Impedance of a coplanar waveguide on a thick substrate: working notes

Premises and notation

I take a uniform line along z with its metal in the plane y = 0. The centre strip occupies |x| < a and two ground planes occupy |x| > b. The strip width is then s = 2a and each gap has width w = b − a. I define

k = a/b = s/(s + 2w),   k′ = √(1 − k²).

I work in SI units under four premises.

P1. The metal is a perfect conductor of zero thickness, and the grounds extend to infinity.

P2. The half-space y < 0 is a lossless, isotropic, nonmagnetic dielectric of relative permittivity ε_r. The half-space y > 0 is vacuum.

P3. Both grounds are at zero potential and carry the return current in equal shares. The field energy per unit length is finite.

P4. The wave is quasi-TEM: I take the ground spacing 2b to be small compared with the wavelength in the substrate, drop the longitudinal field components, and use static solutions for the transverse fields.

The complete elliptic integral of the first kind, with the modulus k as its argument, is

K(k) = ∫₀¹ dξ/√[(1 − ξ²)(1 − k²ξ²)].

I abbreviate K = K(k) and K′ = K(k′); the prime marks the complementary modulus. Charges, capacitances, magnetic fluxes and inductances are per unit length of line.

Problem 1. Map the upper half of the cross-section onto a rectangle, and find its sides.

Solution. With ζ = x + iy I use the Schwarz–Christoffel map W = u + iv defined by

dW/dζ = b/√[(a² − ζ²)(b² − ζ²)],   W(0) = 0.   (1)

I choose the root positive at ζ = 0 and continue it through y > 0. When ζ passes just above a branch point from left to right, the argument of the vanishing factor falls by π, so the argument of dW/dζ rises by π/2. The image of the real axis therefore turns left through a right angle at each of −b, −a, a and b.

I follow the positive real axis with ξ = x/a. From x = 0 to x = a the derivative is real and positive, and the integral of (1) is the definition of K. Hence W(a) = K.

Across the gap the image runs upward through the distance

∫ dξ/√[(ξ² − 1)(1 − k²ξ²)],   ξ from 1 to 1/k.

The substitution ξ = 1/√(1 − k′²τ²) turns this into the integral of dτ/√[(1 − τ²)(1 − k′²τ²)] from 0 to 1, which is K′. Hence W(b) = K + iK′.

Along the ground the image runs to the left through the distance

∫ dξ/√[(ξ² − 1)(k²ξ² − 1)],   ξ from 1/k to ∞.

The substitution ξ = 1/(kτ) turns this into K, so W(∞) = iK′. The negative real axis gives the mirror image in the line u = 0.

The upper half-plane thus becomes the rectangle −K < u < K, 0 < v < K′. The strip is its bottom, of length 2K. The two grounds together form its top, and the gaps are its vertical sides, of height K′.

Problem 2. Find the capacitance C₀ and the surface charge of the line without a substrate, with the strip at potential V.

Solution. The potential φ obeys Laplace's equation off the metal. The boundary conditions are unchanged by y → −y, so the uniqueness theorem makes φ even in y and ∂φ/∂y odd. The gaps hold no charge, so ∂φ/∂y is continuous there, and therefore

∂φ/∂y = 0 in the gaps.   (2)

A conformal map carries harmonic functions into harmonic functions. It also preserves the flux through a piece of boundary, because it multiplies lengths by |dW/dζ| and divides normal derivatives by the same factor. In the rectangle I therefore need φ = V on the bottom, φ = 0 on the top and zero normal derivative on the sides. The solution is

φ = V(1 − v/K′).   (3)

The uniform field V/K′ acts on a plate of width 2K, so the upper face of the strip carries the charge 2ε₀VK/K′. The lower face carries the same charge by symmetry, which gives

C₀ = 4ε₀K/K′.   (4)

In the original plane the field strength is (V/K′)|dW/dζ|. Adding both faces, I obtain the surface charge density

σ(x) = ±(2ε₀V/K′) b/√|(a² − x²)(b² − x²)|,   (5)

with the plus sign on the strip and the minus sign on the grounds. Each ground maps onto a length K, so it carries minus half the charge of the strip, and the line is neutral.

Problem 3. Check the prefactor in (5) by adding up the Coulomb potentials of the charges at the centre of the strip.

Solution. A line charge λ at distance r contributes −λ ln r/(2πε₀). Because the total charge is zero, the sum is independent of the unit of r and vanishes at infinity, where the grounds lie.

I put x = a sin θ on the right half of the strip and x = b/sin θ on the right ground, with θ between 0 and π/2. In both cases (5) gives

|σ dx| = (2ε₀V/K′) dθ/√(1 − k² sin²θ).

Each θ thus labels a pair of opposite charges, whose distances from the centre have the ratio k sin²θ. Doubling for the left half, I find

φ(0)/V = −[2/(πK′)] ∫ ln(k sin²θ) dθ/√(1 − k² sin²θ),   θ from 0 to π/2.

For k = 1/2 numerical integration gives φ(0)/V = 1.000000. The charge (5) reproduces the potential that I imposed on the strip.

Problem 4. Put in the substrate and find the effective permittivity ε_eff = C/C₀, where C is the capacitance with the dielectric present.

Solution. I try the vacuum potential of Problem 2 unchanged. It obeys Laplace's equation in each homogeneous half-space and has the required values on the metal. In the gaps it must also meet the two interface conditions. The first is continuity of φ, which it has. The second is continuity of the normal displacement,

∂φ/∂y at y = 0⁺ equals ε_r ∂φ/∂y at y = 0⁻.

By (2) both sides vanish for any ε_r. The trial potential meets every condition, so by uniqueness it is the solution.

The electric field is therefore the same as in vacuum, while the displacement below the metal is multiplied by ε_r. The upper face of the strip keeps the free charge 2ε₀VK/K′, and the lower face carries ε_r times as much. Their sum gives

C = 2ε₀(1 + ε_r)K/K′,   ε_eff = (1 + ε_r)/2.   (6)

The effective permittivity is independent of s and w. Since the field strength is the same at mirror points, the substrate holds the fraction ε_r/(1 + ε_r) of the electric energy.

Problem 5. Find the inductance L, the phase velocity and the characteristic impedance.

Solution. I describe the transverse magnetic field by a vector potential A(x, y) along z, with B_x = ∂A/∂y and B_y = −∂A/∂x. The substrate is nonmagnetic, so A obeys Laplace's equation everywhere off the metal.

An alternating magnetic field has no normal component on a perfect conductor, so A is constant on each conductor. By the symmetry in P3 it has the same value on both grounds, and I set that value to zero. Its value Φ on the strip is then the magnetic flux through one gap. This is the boundary-value problem of Problem 2 again, and A = Φφ/V.

By Ampère's law the surface current density is −1/μ₀ times the jump of ∂A/∂y across the metal. In vacuum, σ is −ε₀ times the jump of ∂φ/∂y. The surface current density is therefore Φσ/(μ₀ε₀V), with σ from (5). Integrating over the strip gives the current I = ΦC₀/(μ₀ε₀), so

L = Φ/I = μ₀ε₀/C₀ = (μ₀/4)(K′/K).   (7)

Under P4, Faraday's law and charge conservation give the telegrapher's equations

∂V/∂z = −L ∂I/∂t,   ∂I/∂z = −C ∂V/∂t.

For a wave that depends on z − v_p t they reduce to V = Lv_p I and I = Cv_p V. Hence v_p = 1/√(LC) and Z₀ = V/I = √(L/C). Inserting (6) and (7), with c = 1/√(μ₀ε₀) and η₀ = √(μ₀/ε₀), I obtain

v_p = c/√ε_eff,   (8)

Z₀ = [η₀/(4√ε_eff)] K(k′)/K(k).   (9)

The prefactor is η₀/4 = 94.183 Ω. Rounding η₀ to 120π Ω raises it by 0.069 percent and gives the form

Z₀ ≈ (30π Ω/√ε_eff) K(k′)/K(k),   k = s/(s + 2w),   ε_eff = (1 + ε_r)/2.

These results hold under P1 to P4. The dimensions enter through k alone, so scaling s and w by a common factor leaves Z₀ unchanged. I use (9), with the unrounded prefactor, for all numbers below.

Problem 6. Show that each impedance belongs to one value of k, find that value, and find the effect of a small shift of the metal edges.

Solution. Let ℰ and ℰ′ be the complete elliptic integrals of the second kind with moduli k and k′. I use the derivative formulas

dK/dk = (ℰ − k′²K)/(kk′²),   dK′/dk = −(ℰ′ − k²K′)/(kk′²).

With k² + k′² = 1 and Legendre's relation ℰK′ + ℰ′K − KK′ = π/2, the quotient rule gives

d(K′/K)/dk = −(ℰK′ + ℰ′K − KK′)/(kk′²K²) = −π/(2kk′²K²).   (10)

This derivative is negative for 0 < k < 1. As k → 0, K tends to π/2 and K′ diverges; as k → 1 they exchange roles. So Z₀ falls monotonically from infinity to zero and takes each positive value once.

To invert (9) I form the nome

q = exp(−πK′/K) = exp(−4π√ε_eff Z₀/η₀).   (11)

Jacobi's expression for the modulus in terms of theta functions, valid for 0 < q < 1, then gives

k = 4√q [(1 + q² + q⁶ + …)/(1 + 2q + 2q⁴ + …)]².   (12)

The exponents are n(n + 1) in the numerator and n² in the denominator, with n = 0, 1, 2, …

Now let every metal edge recede by a small distance δ, so that a becomes a − δ and b becomes b + δ. To first order, ln k changes by −δ(1/a + 1/b). From (9) and (10), d ln Z₀/d ln k = −π/(2k′²KK′), so

ΔZ₀/Z₀ = πδ(1/a + 1/b)/(2k′²KK′).   (13)

Receding edges raise the impedance. At fixed k and δ, the first-order change is inversely proportional to the size of the cross-section.

Problem 7. A gold coplanar line on semi-insulating InP has the ground spacing s + 2w = 100 µm. Find Z₀ for several strip widths. Then design a 50 Ω line, find its quarter-wave length at 30 GHz, and find the impedance shift for an assumed edge recession of 0.5 µm.

Solution. I model the gold as the thin perfect conductor of P1 and the InP as the lossless half-space of P2; the numbers that follow belong to this model. For ε_r I take the compiled static dielectric constant of InP at room temperature, 12.34 (Rakita 2019), and I assume that it holds at the working frequency.

Equation (6) gives ε_eff = 6.67, with 92.5 percent of the electric energy in the InP. Equation (9) becomes

Z₀ = 36.47 Ω × K′/K.

At the given ground spacing I find:

s = 20 µm, w = 40 µm, k = 0.20: Z₀ = 69.3 Ω
s = 40 µm, w = 30 µm, k = 0.40: Z₀ = 52.5 Ω
s = 60 µm, w = 20 µm, k = 0.60: Z₀ = 41.6 Ω
s = 80 µm, w = 10 µm, k = 0.80: Z₀ = 32.0 Ω

The target of 50 Ω requires K′/K = 1.371. Equation (11) gives q = 0.01347, and (12) gives k = 0.4403, for which K = 1.657 and K′ = 2.271. Multiplying the ground spacing by k gives the strip width, and the two gaps share the remainder:

s = 44.0 µm,   w = 28.0 µm.

The plot below shows Z₀ from (9) against the strip width at fixed s + 2w = 100 µm and ε_r = 12.34, with the four listed widths as points. The impedance falls monotonically, most steeply where the strip or the gaps become narrow. The curve therefore crosses 50 Ω only once, at the width s = 44.0 µm found from (11) and (12).

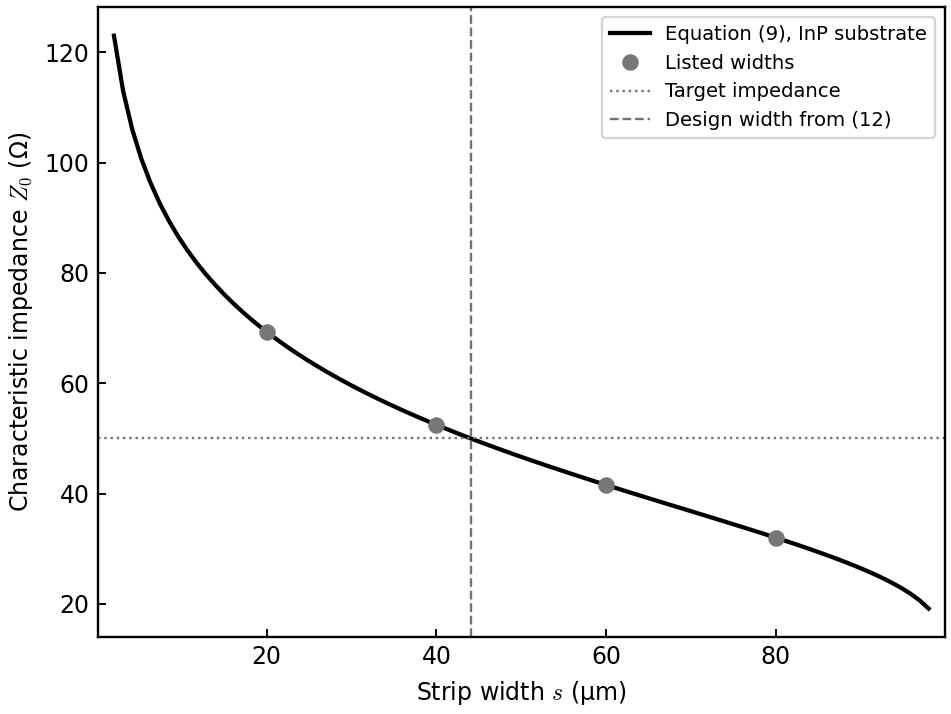

From (6) and (7) this line has C = 172 pF/m and L = 431 nH/m. By (8) its phase velocity is 1.16 × 10⁸ m/s. At 30 GHz the guided wavelength, v_p divided by the frequency, is 3.87 mm, so a quarter-wave section is 967 µm long.

The wavelength in the substrate, for a wave of speed c/√ε_r, is 2.84 mm. The ground spacing is 0.035 of this, less than one twentieth, which I take as the small ratio required by P4.

For the assumed recession of 0.5 µm, equation (13) predicts a rise of 0.85 Ω. Evaluating (9) directly with k = (a − δ)/(b + δ) gives a rise of 0.85 Ω. The model line with s = 44.0 µm and w = 28.0 µm thus has Z₀ = 50 Ω as drawn and 50.8 Ω with its edges receded.